Lecturer: Take a quadratic energy in n coordinates with a constant symmetric Hessian H, so that a step s changes the gradient by y = Hs. Vectors are real columns, ᵀ denotes the transpose, u·s = uᵀs, and matrices are listed by rows. We hold a symmetric estimate B of H and want a new one, B⁺, that meets the secant condition B⁺s = y. How does a bond–bond interaction constant learned in this way respond when we change the step, the starting guess or the energy?

Student: You haven't defined B⁺ yet. The secant condition gives n equations for n(n + 1)/2 entries.

Lecturer: Require also that the correction be symmetric and of rank one, σuuᵀ with a scalar σ. With v = y − Bs the condition becomes σ(u·s)u = v. If v ≠ 0, u must be parallel to v, so the correction is τvvᵀ with τ(v·s) = 1. For v·s ≠ 0 this has one solution,

B⁺ = B + vvᵀ/(v·s).   (1)

This is the symmetric rank-one (SR1) or Murtagh–Sargent update. If v ≠ 0 but v·s = 0, there is no solution. If v = 0, B already meets the condition and we keep it.

Student: But a correction can change every entry. Surely it spoils the earlier secant conditions, unless a line search makes the steps special.

Lecturer: Follow the error R = H − B. Since v = Rs, equation (1) gives

R⁺ = R − (Rs)(Rs)ᵀ/(s·Rs).   (2)

Suppose an earlier step p has its secant condition met, Rp = 0. Symmetry gives (Rs)·p = s·Rp = 0, so R⁺p = 0. Equation (2) also gives R⁺s = 0. By induction the error annihilates every step taken so far, which is the hereditary property. After n linearly independent steps with nonzero denominators it annihilates a basis, so B = H. The proof used neither a line search nor the signs of the eigenvalues of H.

Student: Then let me see the interaction constant come out.

Lecturer: Model the stretches of a linear O–C–O molecule by the bond extensions x₁ and x₂, with

E = ½k(x₁² + x₂²) + cx₁x₂,   H = [[k, c], [c, k]].

Assume a bond constant k = 1600 N/m, an interaction constant c = 120 N/m and an uncoupled starting guess B₀ = [[b, 0], [0, b]] with b = 1000 N/m. All our numbers belong to this model and are not properties of real CO₂. Write d = k − b, with d ≠ 0 and d² ≠ c².

In the reference run we start at the origin and take s₁ = h(1, 0), then s₂ = h(0, 1), with h = 2 pm. The first step has v = h(d, c) and denominator h²d, so

B₁ = [[k, c], [c, b + c²/d]].   (3)

The interaction entry is already 120.0 N/m, while the unprobed bond has 1024.0 N/m. The second step has v = h(0, r) and denominator h²r, where r = d − c²/d. It adds r to the last diagonal entry, and B₂ = H.

Student: First change: I triple the step length. A larger gradient change should give a larger correction.

Lecturer: Predict it from (2). Numerator and denominator are both quadratic in s, so the length cancels and the response is zero. Running (1) with the tripled step gives an interaction entry of 120.0 N/m again.

Student: Second change: my first step moves both bonds, along (1, 1) or (1, −1). Both motions feel the coupling, so I expect c once more.

Lecturer: Those are eigenvectors of H, with stiffnesses k + c and k − c. The update corrects the mode you probe and leaves the other at b. For equal diagonal entries, the interaction entry is half the difference between the symmetric and antisymmetric stiffnesses. Here d > c > 0, so the unprobed mode is left too soft. After (1, 1) the antisymmetric mode is short by d − c, and the estimate should be too high by (d − c)/2. After (1, −1) the symmetric mode is short by d + c, and the estimate should be too low by (d + c)/2.

Now calculate. For s₁ = h(1, t) we have v = h(d + ct, c + dt), and (1) gives

(B₁)₁₂ − c = t(d² − c²)/[d(1 + t²) + 2ct].   (4)

At t = 1 and t = −1 this reproduces both predictions. The estimates are 360.0 N/m and -240.0 N/m.

Student: The second one has the wrong sign!

Lecturer: One step fixes the action of B on one direction. Follow either step with s₂ = h(0, 1), which is independent of it. The denominators are h²(d − c)/2 and h²(d + c)/2 respectively, both nonzero, and both runs end at c = 120.0 N/m.

The peak at t = 1 and the trough at t = −1 in the plot of (B₁)₁₂ against t show that you picked the two worst first steps for this entry. The curve follows (4) with k = 1600 N/m, c = 120 N/m and b = 1000 N/m. It crosses the true value c only at t = 0, where one bond moves alone, and returns toward c at large |t|, where the step mostly moves the other bond.

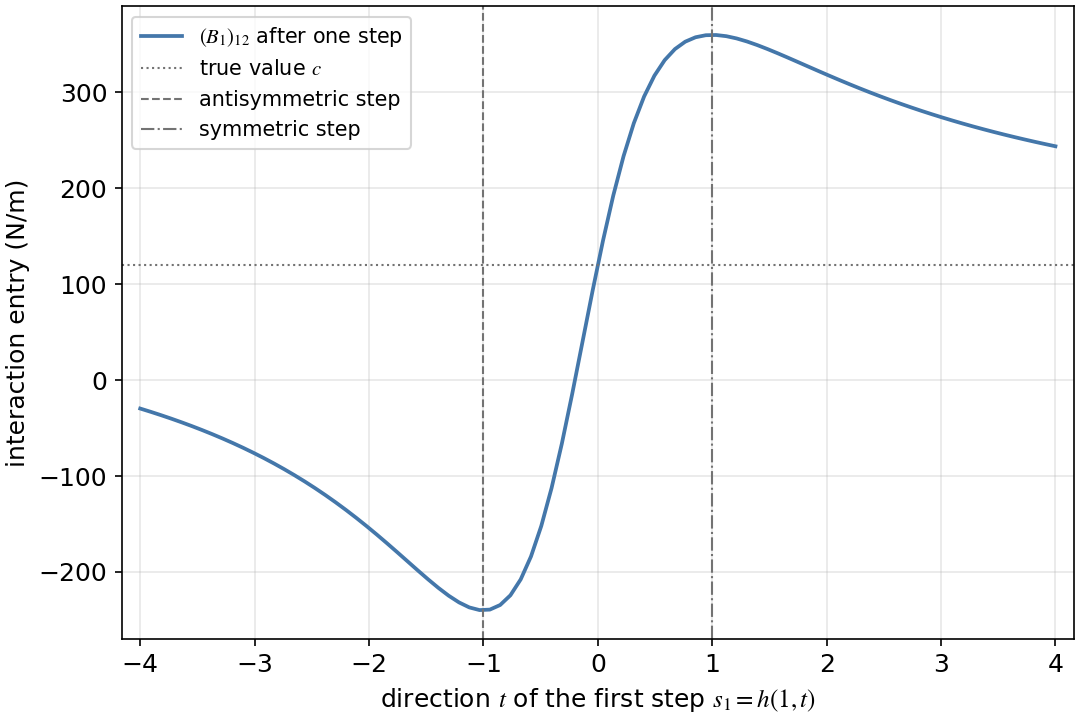

Student: Third change: I return to the reference steps and move b close to k. A better guess must give a better B₁.

Lecturer: As d shrinks, v = h(d, c) turns perpendicular to s₁. The denominator h²d goes to zero while the component hc stays fixed. So I predict a correction to the unprobed bond that grows as 1/d and has the sign of d, with no change in the interaction entry. Equation (3) gives

(B₁)₂₂ − k = c²/d − d.

An assumed b = 1595 N/m yields (B₁)₂₂ = 4475.0 N/m, and an assumed b = 1605 N/m yields -1275.0 N/m. Both are further from k than in the reference run. In the second case B₁ has diagonal entries of opposite sign, so it is indefinite although H is positive definite. Both runs still reach B₂ = H, because r ≠ 0. At b = k, however, v is nonzero and perpendicular to s₁, and no symmetric rank-one update exists for that step.

Student: Fourth change: I restore b and raise c to an assumed 2000 N/m. Now k − c is negative and the origin is a saddle. How can a positive definite guess learn that?

Lecturer: Through the sign of a denominator. A correction with v·s > 0 is positive semidefinite and cannot create a negative eigenvalue. The first denominator, h²d, is still positive, so B₁ stays positive definite. Since d² ≠ c², the theorem demands B₂ = H, so the second denominator must be negative. The final interaction entry should follow c one for one, and the lower eigenvalue should fall by as much as c rises.

The calculation gives r = -6066.7 N/m, against 576.0 N/m in the reference run. The interaction entry of B₂ is 2000.0 N/m. Its eigenvalues are -400.0 N/m and 3600.0 N/m, which are k − c and k + c.

Student: Then I attack the quadratic premise. Fifth change: I take the reference run and add ½qx₁x₂(x₁ + x₂) to E, with an assumed q = −5 N/(m pm).

Lecturer: The local interaction constant is now ∂²E/∂x₁∂x₂ = c + q(x₁ + x₂). A gradient change equals the Hessian averaged along the step, times the step. This Hessian is linear in the coordinates, so its average is its midpoint value. The last step runs from (h, 0) to (h, h), and its secant condition fixes the second column of B₂. With the midpoint at (h, h/2), I predict a shift of 3qh/2 from c, downward for negative q and proportional to h.

Differentiating the energy gives

y₁ = h(k, c + qh/2),   y₂ = h(c + 3qh/2, k + qh).

The second denominator is h²[d + qh − (c + qh/2)²/d], which is positive for our values. Equation (1) gives an interaction entry of 115.0 N/m after the first step and 105.0 N/m after the second. The shift from c is -15.0 N/m, and with h halved it is -7.5 N/m.

Student: So the second update has overwritten the first. Couldn't a different symmetric update keep both conditions?

Lecturer: No. The first condition demands B₂₁ = c + qh/2, and the second demands B₁₂ = c + 3qh/2. They differ by qh, so for these two steps no symmetric matrix meets both unless q = 0. At q = 0 the Hessian is constant, equation (2) applies, and the two steps return c at any nonzero step length.